# Gauge invariance of the thermal conductivity

The energy of an interacting crystal can be divided among its atoms in many ways, and each division defines its own microscopic heat flux. This section proves that two fluxes which differ by the time derivative of a suitable phase-space function give the same thermal conductivity. The worked case is a silicon model with Stillinger–Weber three-body terms, whose energy is either given to the central atom or shared equally by the three atoms.

## 1. Premises and conventions

**Dynamics.** $N$ identical classical atoms of mass $m$ move in a periodic cube of fixed volume $V$. Their potential energy is a sum of cluster terms, $U=\sum_c u_c$, where $c$ runs over pairs and triplets. Each $u_c$ depends on relative positions and vanishes smoothly when the cluster exceeds a finite range. The cube side is more than twice that range, so relative positions inside an interacting cluster are defined by nearest images. We write $\mathbf r_{ij}=\mathbf r_j-\mathbf r_i$.

**Ensemble.** Averages $\langle\cdot\rangle$ are canonical at temperature $T$, restricted to zero total momentum. This distribution is stationary and invariant under reversal of all velocities. With one species and zero total momentum the mass current vanishes, so the energy flux is also the heat flux.

**Conductivity.** $\mathbf J$ denotes the volume-integrated flux, with unit W m. For a cubic crystal, define

$$C(s)=\langle J_x(s)J_x(0)\rangle,\qquad k(t)=\frac{1}{Vk_BT^2}\int_0^t C(s)\,ds .$$

The Green–Kubo formula is $\kappa=\lim_{t\to\infty}\lim_{V\to\infty}k(t)$. For each flux considered, we assume that $C(s)/V$ is bounded independently of $V$ and $s$, that it converges as $V\to\infty$, and that the resulting $k(t)$ has a finite limit as $t\to\infty$.

**Gauge function.** Two fluxes are related by $\mathbf J'=\mathbf J+\dot{\mathbf P}$, where $\mathbf P$ is a function of phase space and

$$\langle(\delta P_x)^2\rangle\le pV,\qquad \delta P_x=P_x-\langle P_x\rangle, \tag{1}$$

with $p$ independent of $V$. Section 5 derives such a bound for the silicon model in the quadratic approximation.

## 2. From an energy partition to a flux

Give atom $i$ the fraction $w_{ci}$ of the cluster energy $u_c$, with constant weights that satisfy $\sum_{i\in c}w_{ci}=1$:

$$e_i=\tfrac12 m v_i^2+\sum_c w_{ci}u_c .$$

The sum of all $e_i$ is the total energy for every choice of weights. For an isolated group of atoms the integrated flux is the rate of change of the energy dipole,

$$\mathbf J=\frac{d}{dt}\sum_i\mathbf r_ie_i=\sum_i\mathbf v_ie_i+\sum_i\mathbf r_i\dot e_i .$$

Newton's equation is $m\dot{\mathbf v}_i=-\sum_c\nabla_iu_c$, and the chain rule gives $\dot u_c=\sum_{j\in c}\nabla_ju_c\cdot\mathbf v_j$. Hence

$$\dot e_i=\sum_c\left[w_{ci}\dot u_c-\nabla_iu_c\cdot\mathbf v_i\right].$$

Introduce the weighted centre of a cluster, $\mathbf R_c=\sum_{i\in c}w_{ci}\mathbf r_i$. Multiplying $\dot e_i$ by $\mathbf r_i$ and summing over the atoms gives

$$\sum_i\mathbf r_i\dot e_i=\sum_c\sum_{j\in c}(\mathbf R_c-\mathbf r_j)(\nabla_ju_c\cdot\mathbf v_j).$$

The potential part of $\sum_i\mathbf v_ie_i$ is $\sum_c\dot{\mathbf R}_cu_c$. The flux is therefore

$$\mathbf J=\sum_i\tfrac12mv_i^2\mathbf v_i+\sum_c\Big[\dot{\mathbf R}_cu_c+\sum_{j\in c}(\mathbf R_c-\mathbf r_j)(\nabla_ju_c\cdot\mathbf v_j)\Big]. \tag{2}$$

Equation (2) contains velocities and positions relative to a cluster centre, but no absolute position. We take it as the definition of the flux in the periodic cube. Every term is odd under velocity reversal, so $\langle\mathbf J\rangle=0$.

Now choose other weights $w'_{ci}$, with centres $\mathbf R'_c$. Subtracting the two versions of (2) removes the kinetic term and the terms that contain $\mathbf r_j$:

$$\mathbf J'-\mathbf J=\sum_c\left[(\dot{\mathbf R}'_c-\dot{\mathbf R}_c)u_c+(\mathbf R'_c-\mathbf R_c)\dot u_c\right].$$

The bracket is the derivative of a product, so

$$\mathbf J'=\mathbf J+\dot{\mathbf P},\qquad \mathbf P=\sum_c(\mathbf R'_c-\mathbf R_c)u_c . \tag{3}$$

The gauge function is the energy dipole created by the redistribution. The difference $\mathbf R'_c-\mathbf R_c$ is a relative vector inside the cluster, so $\mathbf P$ is single-valued in the periodic cube.

### The Stillinger–Weber triplet

A triplet with central atom $i$ and end atoms $j,k$ has the energy

$$h_{jik}=\lambda\varepsilon\left(\cos\theta_{jik}+\tfrac13\right)^2\exp\left[\frac{\gamma\sigma}{r_{ij}-a\sigma}+\frac{\gamma\sigma}{r_{ik}-a\sigma}\right]$$

when both legs are shorter than $a\sigma$, and zero otherwise. The parameters $\lambda,\varepsilon,\gamma,\sigma,a$ are positive. The exponential and all its derivatives tend to zero as a leg approaches $a\sigma$ from below, so a triplet enters and leaves the sum smoothly.

If the central atom receives all of this energy, the weighted centre is $\mathbf r_i$. If each atom receives one third, the centre is $\mathbf r_i+(\mathbf r_{ij}+\mathbf r_{ik})/3$. Equation (3) then gives

$$\mathbf P=\frac13\sum_{\text{triplets}}h_{jik}\left(\mathbf r_{ij}+\mathbf r_{ik}\right). \tag{4}$$

Pair energies are divided identically in the two rules and do not contribute.

This function is bounded at fixed $N$. The angular factor is at most $(4/3)^2$, the exponential is at most $e^{-2\gamma/a}$, and $|\mathbf r_{ij}+\mathbf r_{ik}|<2a\sigma$ for an interacting triplet. There are $N(N-1)(N-2)/2$ choices of a central atom and an unordered pair of ends. The variance is thus finite for every finite system. The proportionality to $V$ required by (1) is a stronger statement, because this elementary count of triplets grows as $N^3$.

## 3. The Einstein–Helfand form

Define the time-integrated flux and its scaled mean square,

$$D(t)=\int_0^tJ_x(s)\,ds,\qquad K(t)=\frac{\langle D(t)^2\rangle}{2Vk_BT^2\,t}. \tag{5}$$

Stationarity makes $\langle J_x(s)J_x(s')\rangle$ a function of $s-s'$, and $C$ is even. In the square $0<s,s'<t$, the pairs with a given separation $|s-s'|=\tau$ contribute the weight $2(t-\tau)$. Therefore

$$\langle D(t)^2\rangle=2\int_0^t(t-\tau)C(\tau)\,d\tau . \tag{6}$$

Exchanging the order of integration in the time average of $k$ gives

$$\frac1t\int_0^tk(\tau)\,d\tau=\frac{1}{Vk_BT^2}\int_0^t\left(1-\frac{s}{t}\right)C(s)\,ds=K(t). \tag{7}$$

Thus $K(t)$ is the running mean of the Green–Kubo integral. Since $C/V$ is bounded and convergent, dominated convergence carries (7) to the limit $V\to\infty$ at fixed $t$.

It remains to take $t\to\infty$. Let $k(t)\to\kappa$. For any $\eta>0$ there is a time $t_0$ after which $|k-\kappa|<\eta$. Splitting the time average at $t_0$ gives, for $t>t_0$,

$$|K(t)-\kappa|\le\frac1t\int_0^{t_0}|k(\tau)-\kappa|\,d\tau+\eta .$$

The first term vanishes as $t\to\infty$, and $\eta$ is arbitrary. Hence $K(t)\to\kappa$. The same argument gives $K'(t)\to\kappa'$ for the primed flux.

## 4. Proof of invariance

Integrating $J'_x=J_x+\dot P_x$ over time yields

$$D'(t)=D(t)+\Delta P(t),\qquad \Delta P(t)=P_x(t)-P_x(0). \tag{8}$$

The boundary term is controlled by the variance of $P_x$. Let $G(t)=\langle\delta P_x(t)\,\delta P_x(0)\rangle$. Stationarity gives

$$\langle\Delta P(t)^2\rangle=2[G(0)-G(t)].$$

The Cauchy–Schwarz inequality gives $|G(t)|\le G(0)$, so with (1)

$$\langle\Delta P(t)^2\rangle\le4G(0)\le4pV. \tag{9}$$

For square-integrable variables $X$ and $Y$, the same inequality, $\langle XY\rangle\le\sqrt{\langle X^2\rangle\langle Y^2\rangle}$, implies

$$\langle(X+Y)^2\rangle\le\left(\sqrt{\langle X^2\rangle}+\sqrt{\langle Y^2\rangle}\right)^2 .$$

Apply this first to $D'=D+\Delta P$ and then to $D=D'-\Delta P$. Together the two results give

$$\left|\sqrt{\langle D'^2\rangle}-\sqrt{\langle D^2\rangle}\right|\le\sqrt{\langle\Delta P^2\rangle}.$$

Division by $\sqrt{2Vk_BT^2t}$ and use of (9) give

$$\boxed{\left|\sqrt{K'(t)}-\sqrt{K(t)}\right|\le\Delta(t),\qquad\Delta(t)=\sqrt{\frac{2p}{k_BT^2t}}} \tag{10}$$

The volume has cancelled. Inequality (10) therefore survives the limit $V\to\infty$ at fixed $t$. Letting $t\to\infty$ afterwards makes the right side vanish, so $\sqrt{\kappa'}=\sqrt{\kappa}$, and

$$\boxed{\kappa'=\kappa.}$$

The proof requires no statistical independence of $\mathbf J$ and $\mathbf P$. Their cross-correlation is covered by the Cauchy–Schwarz inequality.

At finite time, $K'-K=(\sqrt{K'}-\sqrt K)(\sqrt{K'}+\sqrt K)$ and $\sqrt{K'}\le\sqrt K+\Delta$ give

$$|K'(t)-K(t)|\le2\sqrt{K(t)}\,\Delta(t)+\Delta(t)^2 . \tag{11}$$

## 5. The variance of the gauge function in the silicon model

We now obtain $p$ for the diamond lattice, with $U$ and $\mathbf P$ expanded to second order in the atomic displacements for the equal-time average. The bond length $d$ is taken at a minimum of the pair energy with positive curvature $k_b$. The cutoff lies between the first- and second-neighbour distances, $d<a\sigma<\sqrt{8/3}\,d$. Each atom then has four interacting neighbours and is the centre of six triplets.

**Energy as a sum of squares.** At the tetrahedral angle, $\cos\theta=-1/3$. Let $\delta_t$ be the part of $\cos\theta+1/3$ that is linear in the displacements, for triplet $t$. Because the angular factor is already quadratic, the exponential can be evaluated at the rest length:

$$h_t=\Lambda\delta_t^2,\qquad\Lambda=\lambda\varepsilon\exp\left[\frac{2\gamma\sigma}{d-a\sigma}\right].$$

Define $y_t=\sqrt{2\Lambda}\,\delta_t$ for each triplet and $y_b=\sqrt{k_b}\,s_b$ for each bond, where $s_b$ is the linear bond extension. To second order,

$$U-U_0=\tfrac12\sum_ay_a^2,$$

with $a$ running over bonds and triplets. The vector $y$ is a linear function of the displacements and fills a linear subspace. Its canonical density on that subspace is proportional to $\exp(-|y|^2/2k_BT)$. If $\Pi$ is the orthogonal projector onto the subspace, then

$$\langle y_ay_b\rangle=k_BT\,\Pi_{ab}. \tag{12}$$

**Geometry of the dipoles.** To second order, (4) becomes

$$P_x=\tfrac12\sum_t\beta_ty_t^2,\qquad\beta_t=\tfrac13(\mathbf r_{ij}+\mathbf r_{ik})_x\ \text{at rest}.$$

On one sublattice the four bonds are $d/\sqrt3$ times $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. On the other sublattice all signs are reversed. The six pair sums lie along the positive and negative cube axes. Two triplets per atom thus have $\beta_t=\pm2d/(3\sqrt3)$, and four have $\beta_t=0$. Consequently

$$\sum_t\beta_t^2=\frac{8Nd^2}{27}. \tag{13}$$

**Bound on the variance.** For centred Gaussian variables, Wick's theorem gives the covariance of $y_a^2$ and $y_b^2$ as $2\langle y_ay_b\rangle^2$. With (12),

$$\langle(\delta P_x)^2\rangle=\frac{(k_BT)^2}{2}\sum_{a,b}\beta_a\beta_b\Pi_{ab}^2, \tag{14}$$

where $\beta_a=0$ for a bond. Use $\beta_a\beta_b\le(\beta_a^2+\beta_b^2)/2$ and the projector property $\sum_b\Pi_{ab}^2=\Pi_{aa}\le1$:

$$\langle(\delta P_x)^2\rangle\le\frac{(k_BT)^2}{2}\sum_a\beta_a^2=\frac{4Nd^2(k_BT)^2}{27}. \tag{15}$$

The cubic cell of edge $4d/\sqrt3$ contains eight atoms, so $N/V=3\sqrt3/(8d^3)$. Thus (1) holds in this approximation with

$$p=\frac{\sqrt3}{18}\frac{(k_BT)^2}{d},\qquad \Delta(t)^2=\frac{\sqrt3}{9}\frac{k_B}{d\,t}. \tag{16}$$

Correlations between triplets are included through $\Pi$. The temperature and the strength of the three-body term have cancelled from $\Delta$.

## 6. The correlation functions are different

The equality of conductivities does not come from equality of the integrands. Let $B(t)=\langle P_x(t)J_x(0)\rangle$. Since $P_x$ is even and $J_x$ odd under velocity reversal, $B(-t)=-B(t)$. Stationarity then gives

$$\langle J_x(t)\dot P_x(0)\rangle=\langle\dot P_x(t)J_x(0)\rangle=\dot B(t),\qquad\langle\dot P_x(t)\dot P_x(0)\rangle=-\ddot G(t).$$

Expanding the product of the two primed fluxes yields

$$C'(t)-C(t)=2\dot B(t)-\ddot G(t). \tag{17}$$

The difference is a total time derivative. Since $B(0)=0$ and $\dot G(0)=0$, its integral from zero to $t$ is $2B(t)-\dot G(t)$.

To see that the correlation functions do change, give each end atom the share $\alpha/3$ and the central atom the share $1-2\alpha/3$. The central rule is $\alpha=0$ and equal sharing is $\alpha=1$. The displacement of the weighted centre is proportional to $\alpha$, so the flux is $\mathbf J_\alpha=\mathbf J+\alpha\dot{\mathbf P}$ and

$$C_\alpha(0)=C(0)+2\alpha\langle J_x\dot P_x\rangle+\alpha^2\langle\dot P_x^2\rangle. \tag{18}$$

The last coefficient follows from the Maxwell distribution. Translation invariance gives $\sum_i\nabla_iP_x=0$, which removes the effect of the momentum constraint, and

$$\langle\dot P_x^2\rangle=\frac{k_BT}{m}\sum_i\left\langle|\nabla_iP_x|^2\right\rangle . \tag{19}$$

This is positive if $P_x$ is not constant. At the perfect lattice $P_x=0$. Now displace one atom, with bonds as listed in Section 5, by $(0,s,s)$. Among the triplets with nonzero $\beta_t$, two acquire a linear angular change. They are centred on the neighbours at $d(1,1,1)/\sqrt3$ and $d(1,-1,-1)/\sqrt3$. For each of them

$$\delta_t^2=\frac{16s^2}{27d^2},\qquad\beta_t=-\frac{2d}{3\sqrt3}.$$

To second order in $s$, therefore,

$$P_x=-\frac{64\Lambda s^2}{81\sqrt3\,d}\ne0 .$$

So $P_x$ is not constant, and (18) is a quadratic function of $\alpha$ with positive curvature. It equals $C(0)$ for at most one nonzero $\alpha$. The family of sharing rules thus has different correlation functions, while the theorem assigns the same $\kappa$ to every member that satisfies the premises.

## 7. Numerical illustration

Consider the Stillinger–Weber silicon model of Section 5 with an assumed bond length $d=$ 0.24 nm. Let the flux be integrated over $t=$ 100 ps. For the central-atom rule, assume that $K(t)$ at this time equals the compiled conductivity of silicon, 130 W/(m K) (Ioffe Institute; temperature not stated). The static variance is taken from the quadratic approximation.

Equation (16) gives

$$\Delta(t)^2=\frac{\sqrt3}{9}\frac{k_B}{d\,t},$$

with the value 1.11 × 10⁻⁴ W/(m K). Equation (11) then bounds the difference between the two sharing rules:

$$|K'(t)-K(t)|\le2\sqrt{K(t)}\,\Delta(t)+\Delta(t)^2 .$$

The right side is 0.240 W/(m K), which is a fraction 0.00185 of $K(t)$. Equivalently, (10) places the equal-sharing result between 129.76 and 130.24 W/(m K).

For this model, changing the ownership of the three-body energy can thus change the finite-time Einstein–Helfand value by less than one hundredth. The bound on the difference of the square roots falls as $t^{-1/2}$, and in the limit of long time the two sharing rules give the same thermal conductivity.

The equal-sharing value $K'(t)$ is compared with the central-atom value $K(t)$ by plotting the limits that (10) and (16) set on $K'(t)$ against the integration time. The bond length is fixed at 0.24 nm, and $K(t)$ is held at 130 W/(m K) for all times shown. The two limits close in on $K(t)$ from above and below as $t$ grows.

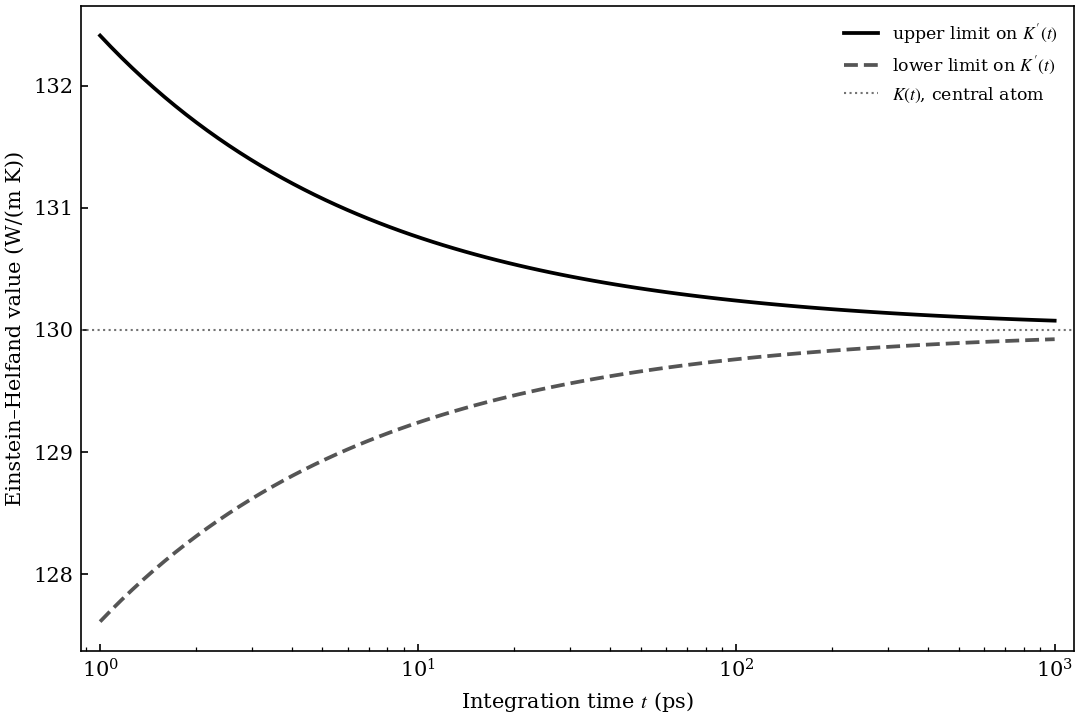

